# Coupled interface and diffusion fluxes in nucleation: why do the two rates add as resistances?

**Question.** I am modelling the precipitation of silicon clusters in a silicon-rich oxide film. The clusters differ in composition from the film, so excess silicon has to diffuse to them before it can attach. In the Russell–Kelton picture a cluster is labelled $(n,\rho)$, where $n$ counts its atoms and $\rho$ counts the excess silicon atoms in its neighbour shell. Atoms pass from shell to cluster and from matrix to shell. How does one get

$$\frac1{k_{\rm eff}}=\frac1{k_{\rm interface}}+\frac1{k_{\rm shell\text{-}matrix}}\,,$$

what does it do to the nucleation rate and the time lag, and is the shell of a subcritical cluster enriched or depleted? I'd like two independent derivations.

---

## Answer

Write $k_i$ for the interface rate, $k_s$ for the shell–matrix rate, and

$$k_0=\frac{k_ik_s}{k_i+k_s}.$$

The series law $k_{\rm eff}=k_0$ is the limit in which the barrier is flat on the scale of the shell fluctuations. The nucleation rate then falls by $k_0/k_i$ and the lag rises by $k_i/k_0$. A subcritical cluster on its mean path of dissolution has an enriched shell, whereas the steady-state average over all clusters of one size near the saddle is depleted.

### The model

Let $N_n\propto e^{-W_n/k_BT}$ be the equilibrium density of clusters of size $n$, with $W_n$ the work of formation in the supersaturated film. Shell atoms are independent, so $\rho$ has a Poisson distribution $P(\rho)$ with mean $m$, taken as the same for all $n$:

$$N(n,\rho)=N_nP(\rho),\qquad P(\rho)=e^{-m}\frac{m^\rho}{\rho!}.$$

There are two kinds of jump.

- **Interface:** $(n,\rho)\to(n+1,\rho-1)$ at rate $k_i\rho/m$. Its equilibrium mean is $k_i$. Detailed balance gives the reverse jump from size $n+1$ the rate $k_iN_n/N_{n+1}$.
- **Shell–matrix:** $(n,\rho)\to(n,\rho+1)$ at rate $k_s$. Detailed balance gives the reverse jump, which removes one of $\rho$ atoms, the rate $k_s\rho/m$.

I take $k_s$ proportional to the diffusion coefficient in the matrix. At the critical size $n^*$, where $W_n$ peaks, define

$$a=-\frac{1}{k_BT}\frac{d^2W}{dn^2}\bigg|_{n^*}>0,\qquad Z=\sqrt{\frac{a}{2\pi}},\qquad \varepsilon=am .$$

$Z$ is the Zeldovich factor, and I write $N^*=N_{n^*}$.

### Derivation 1: the unstable mode at the saddle

**Linearise.** Put $x=n-n^*$ and $y=\rho-m$, and treat both as continuous. Take the barrier as parabolic near the saddle, and replace the Poisson weight by a Gaussian of the same mean and variance:

$$N(x,y)=N^*e^{ax^2/2}\,\frac{e^{-y^2/2m}}{\sqrt{2\pi m}} .$$

A jump along a vector $v$ with rate $k$ contributes $k\,vv^T$ to the diffusion tensor. The vectors are $(1,-1)$ and $(0,1)$, so

$$D=\begin{pmatrix}k_i&-k_i\\-k_i&k_i+k_s\end{pmatrix},\qquad \partial_t f=\nabla\!\cdot\!\left[D\,N\,\nabla (f/N)\right].$$

The mean displacement obeys

$$\dot x=k_i\left(ax+\frac ym\right),\qquad \dot y=-\dot x-\frac{k_s}{m}\,y .$$

**Find the growing mode.** Insert $x,y\propto e^{\lambda t}$ and define $k_{\rm eff}$ by $\lambda=ak_{\rm eff}$. The determinant condition is

$$\varepsilon k_{\rm eff}^2+(k_i+k_s-\varepsilon k_i)\,k_{\rm eff}-k_ik_s=0. \tag{1}$$

The left side is $-k_ik_s<0$ at $k_{\rm eff}=0$ and $k_i^2>0$ at $k_{\rm eff}=k_i$. The positive root therefore lies between 0 and $k_i$, and

$$s=1-\frac{k_{\rm eff}}{k_i}$$

lies between 0 and 1. Dividing (1) by $k_ik_sk_{\rm eff}$ gives

$$\frac1{k_{\rm eff}}=\frac1{k_i}+\frac{1-\varepsilon s}{k_s}. \tag{2}$$

For $\varepsilon<1$ this implies $k_0<k_{\rm eff}<k_0/(1-\varepsilon)$. As $\varepsilon\to0$ the resistances add, whatever the ratio $k_i/k_s$.

The series law $k_0$ is compared with the root of (1) as $k_s$ varies, at the assumed values $k_i=$ 3 s⁻¹ and $a=$ 0.004, for $m=$ 5 ($\varepsilon=$ 0.020) and $m=$ 125 ($\varepsilon=$ 0.50). At the smaller $\varepsilon$ the root nearly coincides with the series law over the whole range. At the larger $\varepsilon$ it lies clearly above that law when shell exchange is slow, and all the curves approach $k_i$ when exchange is fast.

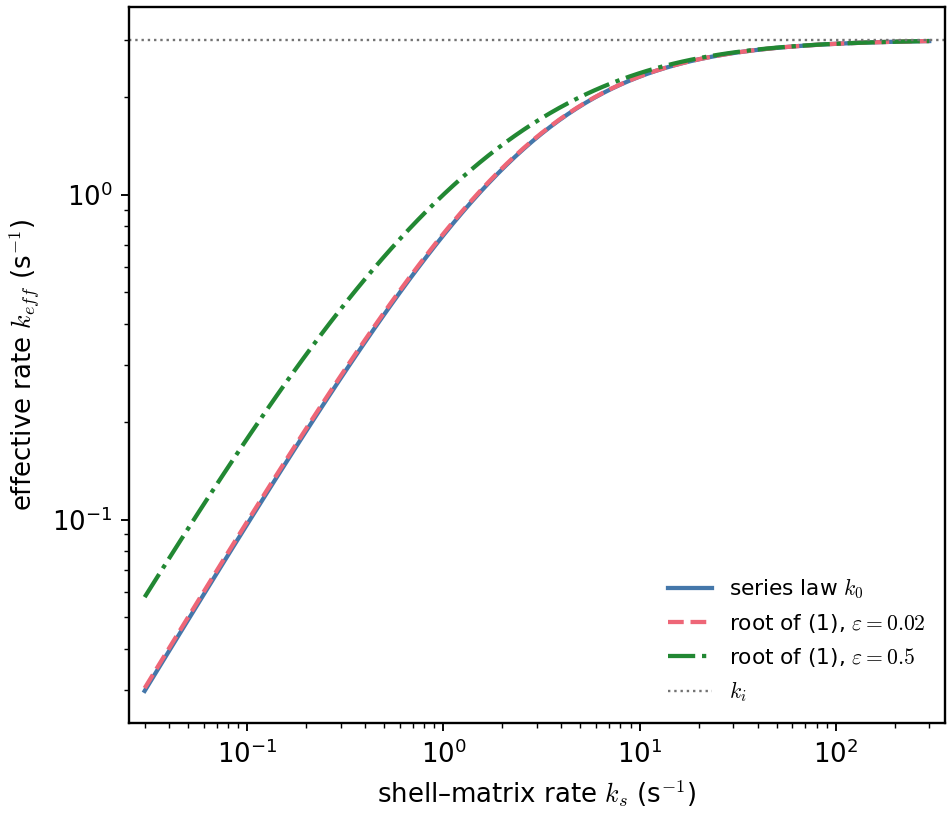

**Get the nucleation rate.** In the steady state write $f=Ng$, with $g\to1$ on the small-cluster side and $g\to0$ on the large-cluster side. Try a function of $u=x+sy$ alone:

$$g=\tfrac12\,\mathrm{erfc}\!\left(u\sqrt{\alpha/2}\right),\qquad \alpha=\frac{a}{1-\varepsilon s^2}.$$

To see that it works, let $e=(1,s)$ and let $H=\mathrm{diag}(-a,1/m)$ be the Hessian of $-\ln N$. The steady equation is

$$(e^TDe)\,g''-(x,y)HDe\;g'=0 .$$

The first component of $HDe$ is $-ak_i(1-s)=-\lambda$, and (1) makes the second one $-\lambda s$. Hence $HDe=-\lambda e$, and

$$e^TDe=-\lambda\,e^TH^{-1}e=\frac{\lambda(1-\varepsilon s^2)}{a}=\frac{\lambda}{\alpha}.$$

The equation reduces to $g''+\alpha u g'=0$, which the error function solves.

The flux along $n$ is $-N(D\nabla g)_x$, and $(De)_x=k_i(1-s)=k_{\rm eff}$. Integrating over $y$ at $x=0$,

$$J=k_{\rm eff}N^*\sqrt{\frac{\alpha}{2\pi}}\int_{-\infty}^{\infty}\frac{e^{-y^2/2m-\alpha s^2y^2/2}}{\sqrt{2\pi m}}\,dy
=k_{\rm eff}N^*\sqrt{\frac{\alpha}{2\pi}}\,\sqrt{1-\varepsilon s^2},$$

and therefore

$$J=Z\,k_{\rm eff}\,N^*. \tag{3}$$

With instant shell exchange, $k_s\to\infty$, equation (2) gives $k_{\rm eff}=k_i$. Finite exchange thus lowers $J$ by the factor $k_{\rm eff}/k_i$.

**Get the lag.** On the growing mode, the time to go from $x_1$ to $x_2$ on the same side of the saddle is $\ln(x_2/x_1)/(ak_{\rm eff})$. This saddle contribution to the lag rises by $k_i/k_{\rm eff}$.

**Look at the shell.** The equation for $\dot x$ with $\dot x=ak_{\rm eff}x$ gives, on the growing mode,

$$y=-\varepsilon s\,x. \tag{4}$$

A dissolving subcritical cluster ($x<0$) has an enriched shell, because it releases atoms that must diffuse away. A growing supercritical cluster has a depleted one.

The steady population is a different average. At fixed $n$ it is weighted by $g$, which decreases with $\rho$, so its mean shell lies below $m$. Integration by parts over the Gaussian at $x=0$ gives

$$\langle y\rangle_{n^*}=-2msZ. \tag{5}$$

### Derivation 2: bounds on a resistor network

This route keeps $n$ and $\rho$ discrete and uses no saddle expansion until the end. The rates $k_i$ and $k_s$ may depend on $n$.

**Set up the network.** Hold $g=f/N$ at 1 on the layer $n=A$ and at 0 on the layer $n=B$. By detailed balance, each link carries the current $c\,\Delta g$, where $\Delta$ is the drop along the link and $c$ is the equilibrium one-way flux:

- interface link $(n,r+1)\to(n+1,r)$: $c=N_nP(r+1)\,k_i(r+1)/m=k_iN_nP(r)$, for $A\le n<B$;
- shell link $(n,r)\to(n,r+1)$: $c=k_sN_nP(r)$, for $A<n<B$.

Let currents $\theta$ be conserved at every interior state and carry a total $\Theta$ from $A$ to $B$. For any $h$ with $h=1$ on $A$ and $h=0$ on $B$, summation by parts gives

$$\sum_{\rm links}\theta\,\Delta h=\Theta. \tag{6}$$

The end term at large $\rho$ vanishes for the functions used here. They grow at most linearly, while the currents are bounded by a multiple of $P(\rho)$.

Taking the steady currents and $h=g$ in (6) gives $\sum c(\Delta g)^2=J$. The Cauchy–Schwarz inequality then gives two bounds, for any unit current $\theta$ and any trial function $h$:

$$\frac1J\le\sum\frac{\theta^2}{c},\qquad J\le\sum c\,(\Delta h)^2. \tag{7}$$

**Bound $J$ from below.** Send the current $P(r)$ through each interface link and the current $P(r)$ through each shell link. The state $(n,r)$ receives $P(r)$ from size $n-1$ and $P(r-1)$ from the shell link below it. It gives $P(r-1)$ to size $n+1$ and $P(r)$ to the shell link above it. The current is conserved and has unit total. Since $\sum_rP(r)=1$, (7) yields $J\ge J_0$ with

$$\frac1{J_0}=\sum_{n=A}^{B-1}\frac1{k_iN_n}+\sum_{n=A+1}^{B-1}\frac1{k_sN_n}. \tag{8}$$

At each interior size the two resistances stand in series.

**Bound $J$ from above.** Take

$$h(n,\rho)=G_n-q_n(\rho-m),\qquad q_n=\frac{J_0}{k_sN_n},\qquad q_A=q_B=0,$$

$$G_n-G_{n+1}=\frac{J_0}{k_iN_n}+q_n ,\qquad G_B=0 .$$

Equation (8) ensures $G_A=1$. Along an interface link,

$$\Delta h=\frac{J_0}{k_iN_n}+(q_{n+1}-q_n)(r-m),$$

and along a shell link $\Delta h=q_n$. The cross term averages to zero over the Poisson distribution, whose variance is $m$. Hence

$$J_0\le J\le J_0(1+\delta),\qquad \delta=\frac{m}{J_0}\sum_{n=A}^{B-1}k_iN_n(q_{n+1}-q_n)^2. \tag{9}$$

**Recover the saddle formula.** Let the rates be constant, $N_n=N^*e^{a(n-n^*)^2/2}$, $a\to0$, and let the ends lie far from the saddle. The sums become Gaussian integrals:

$$J_0\to Zk_0N^*,\qquad \delta\to\varepsilon\,\frac{k_i^2}{k_s(k_i+k_s)}. \tag{10}$$

At fixed $k_i/k_s$ and $\varepsilon\to0$, the bounds close on the series law.

**Get the lag.** Start with no clusters between $A$ and $B$. Let $J_B(t)$ be the flux into $B$, and consider $\Phi=\sum f(1-g)$ over interior states. With $\varphi=f/N$ at time $t$,

$$\frac{d\Phi}{dt}=\sum c\,\Delta\varphi\,\Delta g-J_B(t)=J-J_B(t),$$

where (6) was used with the steady currents and $h=\varphi$. At late times $B$ has received $J\,(t-t_L)$ clusters per volume, so integration over time gives

$$t_L=\frac1J\sum N_nP(\rho)\,g(1-g). \tag{11}$$

The difference $h-g$ satisfies $\sum c(\Delta h-\Delta g)^2=\sum c(\Delta h)^2-J\le\delta J_0$. To leading order as $\varepsilon\to0$ at fixed $k_i/k_s$, I therefore replace $g$ by $G_n$:

$$t_L\simeq\frac1{J_0}\sum_{n=A+1}^{B-1} N_nG_n(1-G_n). \tag{12}$$

If $k_0/k_i$ is the same at all sizes and the ends are distant, slow exchange multiplies all resistances by $k_i/k_0$. That leaves $G_n$ unchanged, so $t_L$ rises by $k_i/k_0$, the factor by which $J_0$ falls.

**Look at the shell.** Take $k_i$ and $k_s$ constant, and let a cluster of size $n$ change size at mean speed $v$ while its mean shell $\bar\rho$ stays quasi-steady. By detailed balance it loses atoms to the shell at the rate $k_iN_{n-1}/N_n$. The supply from the matrix equals the uptake, and the interface sets the same speed:

$$v=k_s\left(1-\frac{\bar\rho}{m}\right)=k_i\left(\frac{\bar\rho}{m}-\frac{N_{n-1}}{N_n}\right)
\;\Rightarrow\; v=k_0\left(1-\frac{N_{n-1}}{N_n}\right).$$

Below the critical size $N_{n-1}>N_n$, so $v<0$ and $\bar\rho>m$: the shell is enriched. The steady population, weighted by $h$, has instead the mean excess $-mq_n/G_n<0$. At the saddle, with $G_n=\tfrac12$, this is $-2mZk_0/k_s$, the $\varepsilon\to0$ limit of (5).

### Numbers for a model film

All inputs here are assumed: $a=$ 0.004, $m=$ 5, $k_i=$ 3 s⁻¹, $k_s=$ 1 s⁻¹ and $N^*=$ 10¹² cm⁻³. They give $\varepsilon=$ 0.020.

| Quantity | Value |
|---|---|
| $k_0$, series law | 0.7500 s⁻¹ |
| $k_{\rm eff}$, root of (1) | 0.7585 s⁻¹ |
| $J$ from (3) | 1.91 × 10¹⁰ cm⁻³ s⁻¹ |
| $J$ with instant shell exchange | 7.57 × 10¹⁰ cm⁻³ s⁻¹ |
| saddle time $1/\lambda$ | 330 s |
| $1/\lambda$ with instant shell exchange | 83.3 s |
| $\delta$ from (10) | 0.045 |
| steady mean shell excess at $n^*$, from (5) | −0.189 atoms |
| shell excess at $x=-20$ on the growing mode, from (4) | 0.299 atoms |

A small network tests the bounds directly. It has the same $k_i$ and $k_s$, assumed values $a=$ 0.2 and $m=$ 0.1, ends at $x=\pm5$, and shells cut at four atoms. Solving its linear equations gives $J/J_0=$ 1.025, between 1 and $1+\delta=$ 1.060. Its lag from (11) is 11.4 s, against 12.0 s from (12).

### What each route assumes

**Both routes** assume detailed balance, single-atom jumps, independent shell atoms and a mean shell content $m$ that does not depend on $n$.

**Derivation 1** also assumes a parabolic barrier, continuous $n$ and $\rho$, Gaussian shell fluctuations and constant rates across the saddle. Within these premises (1) and (3) hold at any $\varepsilon$, and $\varepsilon\ll1$ suffices for the series law. The lag it gives is the time spent near the saddle.

**Derivation 2** needs neither a parabola nor a continuum for (8) and (9), and it allows rates that vary with size. Its upper bound pins $J$ to the series law when $\delta\ll1$, which by (10) is a stricter condition than $\varepsilon\ll1$ when $k_s\ll k_i$. The simple lag factor also needs a size-independent ratio $k_i/k_s$ and distant ends.

For $k_s\ll k_i$ the series law gives $k_0\to k_s$: the nucleation rate becomes proportional to the diffusion coefficient in the matrix, and the lag to its inverse.